# When a WSe₂ domain turns triangular

Dear Marta,

Suppose that hydrogen slows one kind of edge of a WSe₂ monolayer domain more than the other. How does the shape of the domain then depend on the hydrogen pressure? Here is the question as a worked problem, with model rates that you can replace by your own.

## The problem

A model domain has six straight edges whose outward normals are 60° apart. They are zigzag edges of two alternating types, A and B. Edges of one type share one normal velocity, which doesn't depend on edge length, and no other edge orientation appears. The domain starts from a point at time zero.

Each edge advances by whole lattice rows. The net row rate of type $i$ at hydrogen partial pressure $p$ is assumed to be

$$\nu_i = f_i-\eta_i p ,\qquad i=A,B,$$

where $f_i$ is the attachment rate at fixed tungsten and selenium supply, and $\eta_i$ describes removal by hydrogen. Both net rates must be positive.

| Quantity | Edge A | Edge B | Status |
|---|---|---|---|
| $f_i$ in rows/s | 60 | 50 | assumed |
| $\eta_i$ in rows/(s Pa) | 0.1 | 0.3 | assumed |

The lattice constant is $a=$ 3.282 Å, the compiled value for bulk 2H-WSe₂ at 300 K (arXiv:1605.07067). I assume that it also holds for the growing monolayer.

1. The domain grows for 600 s at $p_1=$ 40 Pa. What are its side lengths?
2. At which constant pressures does a domain grown from a point become a triangle, and which edges bound it?
3. After the growth in part 1, the pressure is switched at once to $p_2=$ 140 Pa. How long does it take until the domain is a triangle, and how large is it then?
4. Another domain, grown from a point at constant pressure, is a hexagon with a made-up reading $L_A/L_B=$ 0.4. What were the velocity ratio and the pressure?

## The shape formula

Let $h_A$ and $h_B$ be the distances of the edge lines from the starting point. Extend the three B lines until they meet. Their normals are 120° apart, so they form an equilateral triangle with inradius $h_B$. Its side is $2h_B\tan60^\circ=2\sqrt3\,h_B$, and its corners lie at distance $h_B/\cos60^\circ=2h_B$ from the centre, in the directions of the A normals.

An A line therefore cuts a corner if $h_A<2h_B$. The cut has depth $2h_B-h_A$, and the half-angle of the corner is 30°, so

$$L_A=2(2h_B-h_A)\tan30^\circ=\frac{2(2h_B-h_A)}{\sqrt3}.$$

Each piece cut off is itself equilateral, with side $L_A$. Every B side loses this length at both ends:

$$L_B=2\sqrt3\,h_B-2L_A=\frac{2(2h_A-h_B)}{\sqrt3}.$$

Both lengths are positive, and the domain is a hexagon, when $\tfrac12h_B<h_A<2h_B$. If $h_A\ge2h_B$, the A lines no longer cut the triangle, and its side is $2\sqrt3\,h_B$. Exchanging the labels gives the other triangle, bounded by A edges, for $h_B\ge2h_A$.

For growth from a point at constant velocities, $h_i=v_it$. Hence, in the hexagonal range,

$$L_A=\frac{2t(2v_B-v_A)}{\sqrt3},\qquad L_B=\frac{2t(2v_A-v_B)}{\sqrt3}.$$

The ratio of the sides is constant in time. The domain is a triangle when one velocity is at least twice the other, and the slower edges bound it.

## Part 1: the first growth stage

A zigzag edge runs along a lattice vector of length $a$, and neighbouring rows are separated by

$$d=\frac{\sqrt3}{2}a=0.284\ \mathrm{nm}.$$

At $p_1$ the net rates are $\nu_A=$ 56 rows/s and $\nu_B=$ 38 rows/s. With $v_i=d\,\nu_i$,

$$v_A=15.9\ \mathrm{nm/s},\qquad v_B=10.8\ \mathrm{nm/s}.$$

After 600 s the distances are $h_A=$ 9.55 µm and $h_B=$ 6.48 µm. Their ratio, 1.47, lies between ½ and 2, so the domain is a hexagon. Its sides are

$$L_A=3.94\ \mathrm{\mu m},\qquad L_B=14.6\ \mathrm{\mu m}.$$

The faster A edges are the shorter ones.

## Part 2: the pressure window

The row spacing cancels from the criterion $v_A\ge2v_B$, which becomes

$$f_A-\eta_Ap\ge2(f_B-\eta_Bp).$$

Since $2\eta_B>\eta_A$, this gives

$$p\ge p^*=\frac{2f_B-f_A}{2\eta_B-\eta_A}=80\ \mathrm{Pa}.$$

Growth of the B edges also requires $p<f_B/\eta_B=$ 167 Pa. The A edges still advance at that limit. Between the two pressures, with the lower one included, the model gives triangles bounded by B edges.

The other triangle would need $2\nu_A-\nu_B\le0$. But

$$2\nu_A-\nu_B=(2f_A-f_B)+(\eta_B-2\eta_A)p,$$

and both brackets are positive for these rates. No pressure in the growth range gives a triangle bounded by A edges.

The side lengths $L_A$ and $L_B$ after 600 s of growth from a point are plotted against the constant pressure $p$, with $a$, $f_i$ and $\eta_i$ held at the values given above. The A sides shrink to zero at $p^*=$ 80 Pa, where the hexagon gives way to the triangle. The B sides lengthen up to this pressure and shorten beyond it.

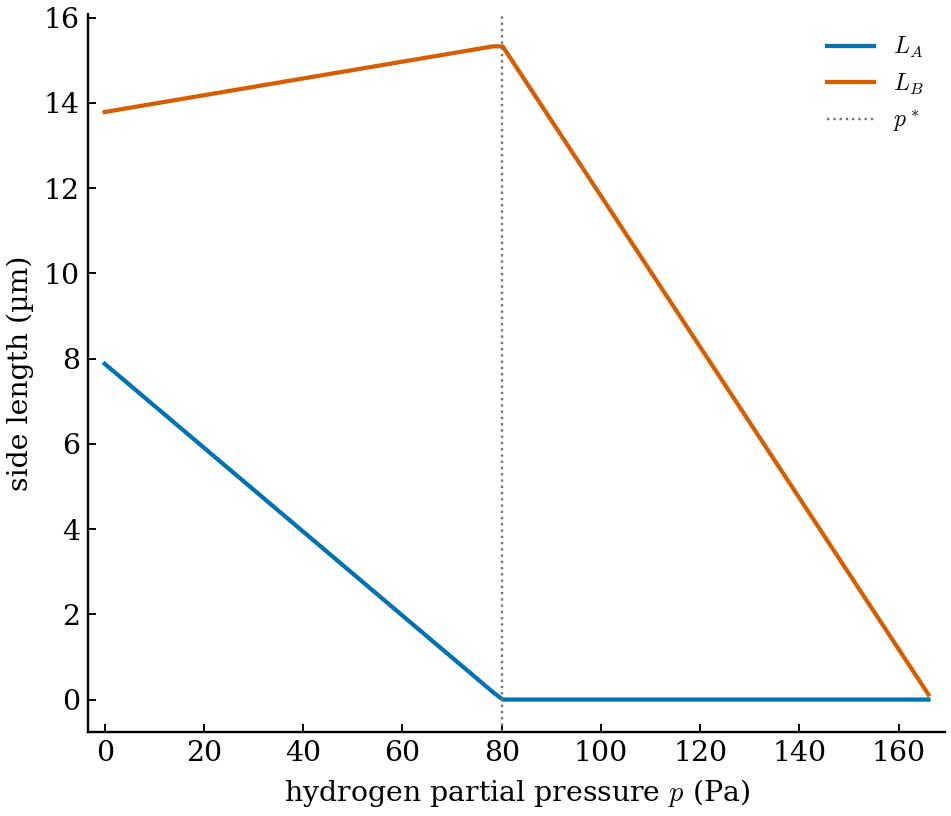

## Part 3: switching the pressure

At $p_2$ the velocities are $v_A'=$ 13.1 nm/s and $v_B'=$ 2.27 nm/s, which satisfy $v_A'>2v_B'$. The domain is still a hexagon at the switch, because its shape depends on the accumulated distances. A time $\tau$ later,

$$L_A(\tau)=\frac{2}{\sqrt3}\left[2h_B-h_A-(v_A'-2v_B')\tau\right],$$

where $h_A$ and $h_B$ are the distances from part 1. The A sides vanish at

$$\tau=\frac{2h_B-h_A}{v_A'-2v_B'}
=\frac{3411\ \mathrm{nm}}{8.527\ \mathrm{nm/s}}
=400\ \mathrm{s}.$$

The triangle then has the side

$$L=2\sqrt3\,(h_B+v_B'\tau)=25.6\ \mathrm{\mu m}.$$

It stays a triangle at $p_2$, since $h_A-2h_B$ continues to grow.

This part also shows what happens at equality. If $v_A'=2v_B'$, an existing hexagon keeps its A sides at constant length while its B sides grow. A domain started from a point under the same condition has no A sides at all.

## Part 4: reading the velocities from the shape

Put $r=v_A/v_B$ and $s=L_A/L_B$. The side formulas give

$$s=\frac{2-r}{2r-1}\quad\Longrightarrow\quad r=\frac{2+s}{1+2s}.$$

For $s=$ 0.4 the velocity ratio is $r=$ 1.33. Inserting the rate model in $\nu_A=r\nu_B$ and solving for the pressure gives

$$p=\frac{rf_B-f_A}{r\eta_B-\eta_A}=22.2\ \mathrm{Pa}.$$

The ratio $r$ follows from the geometry alone, while the pressure depends on the assumed rates. A hexagon grown under constant conditions thus gives you the velocity ratio from a single image. A triangle bounded by B edges gives you the bound $r\ge2$, because its shape is the same for all such ratios.

Yours,
Henrik